Kinetic freezing of surface order during growth of GaInP

A growing GaInP surface can arrange its Ga and In atoms only until new material buries them. The order left in the layer is therefore set by two quantities: the order that equilibrium favours, and the fraction of it reached before burial. This text derives the buried order, then proves that a mean-field equilibrium order and a thermally activated relaxation time give one maximum against temperature.

1. Premises and conventions

The alloy has equal numbers of Ga and In atoms on its cation sites. The ordered arrangement divides these sites into two equal sublattices, A and B. The order parameter S is defined by the Ga fractions

  Ga fraction on A = (1 + S)/2,  Ga fraction on B = (1 − S)/2.

Thus S = 0 is disorder and S = 1 is complete order. A is the sublattice that becomes Ga-rich, so S ≥ 0.

The growth model rests on five premises.

(a) The surface advances at a constant speed v. Depth z is measured downward from the moving surface and treated as continuous.
(b) Material enters at z = 0 with S = 0.
(c) For 0 < z < d, order relaxes linearly toward its equilibrium value Seq with time constant τ. For z > d, it does not change.
(d) Temperature T is constant during growth, and d and v have the same values at all temperatures compared.
(e) The relaxation time is τ = τ0 exp(E/(kT)), with E > 0, τ0 > 0 and k the Boltzmann constant.

2. Order at burial

A layer of the crystal stays in place while the surface moves away from it, so its depth grows as dz/dt = v. Following the layer, premise (c) reads

  dS/dt = (Seq − S)/τ.

Since dS/dt = v dS/dz, the steady depth profile in the active zone obeys

  v dS/dz = (Seq − S)/τ.

Divide by v and multiply by exp(z/(vτ)). The terms containing S combine into one derivative:

  d/dz [S exp(z/(vτ))] = (Seq/(vτ)) exp(z/(vτ)).

Integrate from z = 0, where S = 0, to z = d:

  S(d) exp(d/(vτ)) = Seq [exp(d/(vτ)) − 1].

Dividing by the exponential gives the buried order Sb = S(d):

  Sb = Seq [1 − exp(−r)],  r = d/(vτ).

The number r is the residence time d/v divided by the relaxation time τ. For r → ∞, Sb → Seq. For r → 0, Sb/(r Seq) → 1, so the buried order becomes proportional to 1/v.

3. What a maximum requires

As T rises, τ falls and r rises, so the factor 1 − exp(−r) rises. If Seq falls at the same time, Sb is the product of a falling and a rising factor. These two trends alone do not fix the sign of dSb/dT. An interior maximum is assured if Sb rises with T at the lower end of the temperature interval and falls at the upper end. A definite model of Seq(T) decides whether this happens.

4. Equilibrium order

Take random mixing within each sublattice and an ordering energy of −kTc S²/2 per cation site, where Tc is a constant temperature. Both sublattices have the same mixing entropy per site, so the free energy per site is

  F = −kTc S²/2 + kT { [(1 + S)/2] ln[(1 + S)/2] + [(1 − S)/2] ln[(1 − S)/2] }.

Its derivative is

  dF/dS = −kTc S + kT artanh S.

Setting this to zero gives S = tanh(Tc S/T). Define

  u = Tc/T,  y = u Seq.

A nonzero solution then satisfies

  Seq = tanh y,  u = y coth y.

The function y coth y starts at 1 for y → 0, and its derivative is

  du/dy = (sinh 2y − 2y)/(2 sinh² y) > 0.

It grows without bound, so each u > 1, that is each T < Tc, has exactly one solution y > 0. For T ≥ Tc there is none, and Seq = 0.

The second derivative of F at the nonzero solution is

  d²F/dS² = kT/(1 − S²) − kTc = kT D,  D = cosh² y − y coth y.

To find the sign of D, differentiate it and set w = 2y:

  2 sinh² y (dD/dy) = (1/2) sinh 2w − 2 sinh w + w.

In the power series of the right side, the terms linear in w cancel. The coefficient of w^(2n+1) for n ≥ 1 is (4^n − 2)/(2n + 1)!, which is positive. Hence D rises with y. Since D → 0 for y → 0, D is positive for all y > 0, and the nonzero solution is a minimum of F. At S = 0 the second derivative is k(T − Tc), which is negative below Tc, so disorder is then a maximum of F.

5. Proof of a single maximum

Work with u, which falls as temperature rises. From Seq = tanh y and u = y coth y,

  d ln Seq/du = [d ln(tanh y)/dy]/(du/dy) = 1/D.

This is positive, so Seq falls with temperature.

For the kinetic factor, define ε = E/(kTc). Premise (e) gives

  r = [d/(vτ0)] exp(−εu),  dr/du = −εr.

The chain rule then gives

  d ln[1 − exp(−r)]/du = −εr/(exp(r) − 1).

Adding the two logarithmic derivatives yields

  G(u) = d ln Sb/du = 1/D − εr/(exp(r) − 1).

Both terms make G fall as u increases:

- y rises with u and D rises with y, so 1/D falls.
- r falls with u. The ratio (exp(r) − 1)/r = 1 + r/2! + r²/3! + … rises with r, so r/(exp(r) − 1) rises as u increases. The minus sign makes its contribution to G fall.

Now take the end points. As u → 1 from above, D → 0 while the second term stays finite, so G → +∞. As u → ∞, D → ∞ and r → 0, so G → −ε. G is continuous and strictly decreasing, and therefore has exactly one zero. Sb increases with u before the zero and decreases after it. This proves that Sb has one maximum below Tc, located by

  D εr/(exp(r) − 1) = 1.

The growth rate moves this maximum. At fixed u, a larger v lowers r and therefore lowers G. Because G decreases with u, its zero moves to a smaller u, which is a higher temperature. At each T < Tc the larger v also lowers Sb, so the height of the maximum falls.

6. Numerical illustration: GaInP from 550 to 750 °C

Consider a model GaInP layer growing at v = 0.5 nm/s. The assumed parameters are an active depth d = 0.6 nm, a prefactor τ0 = 10⁻¹¹ s, an activation energy E = 2.0 eV and an ordering temperature Tc = 1050 K. The results belong to this model.

The residence time is d/v = 1.20 s, and ε = 22.1. Celsius temperatures are converted to kelvin by adding 273.15. At each temperature, u = y coth y is solved for y, which gives Seq = tanh y. The condition for the maximum is solved in the same variable, with T = Tc tanh(y)/y. Its solution is y = 0.572, or T = 949 K.

T (°C) | τ (s) | r | Seq | Sb
550 | 17.6 | 0.0682 | 0.733 | 0.0483
650 | 0.829 | 1.45 | 0.572 | 0.438
676 (maximum) | 0.422 | 2.85 | 0.517 | 0.487
750 | 0.0710 | 16.9 | 0.274 | 0.274

At 550 °C the relaxation time exceeds the residence time, and burial limits the order. At 750 °C the buried order falls short of Seq by a fraction of only 4.61 × 10⁻⁸, so equilibrium limits it. The maximum lies between these temperatures, at 676 °C, with Sb = 0.487.

Doubling the growth rate moves the maximum to 697 °C and lowers its height to Sb = 0.423, in the directions derived above.

Both curves of buried order rise from small values, pass through a maximum and then merge with the falling equilibrium curve. They show Sb against temperature for v = 0.5 nm/s and v = 1.0 nm/s, together with Seq, at fixed d = 0.6 nm, τ0 = 10⁻¹¹ s, E = 2.0 eV and Tc = 1050 K. The curve for faster growth lies lower and joins Seq at a higher temperature.

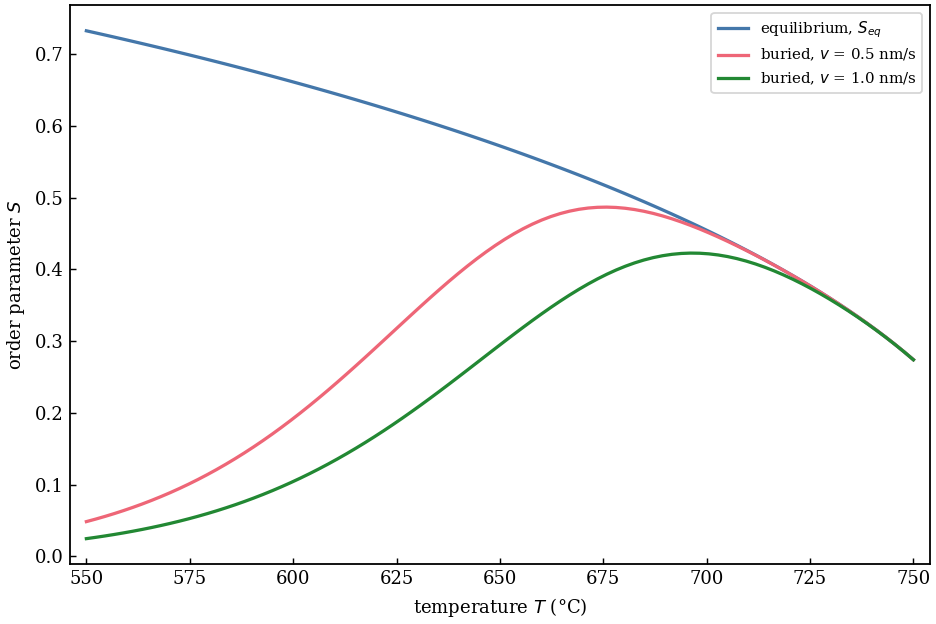

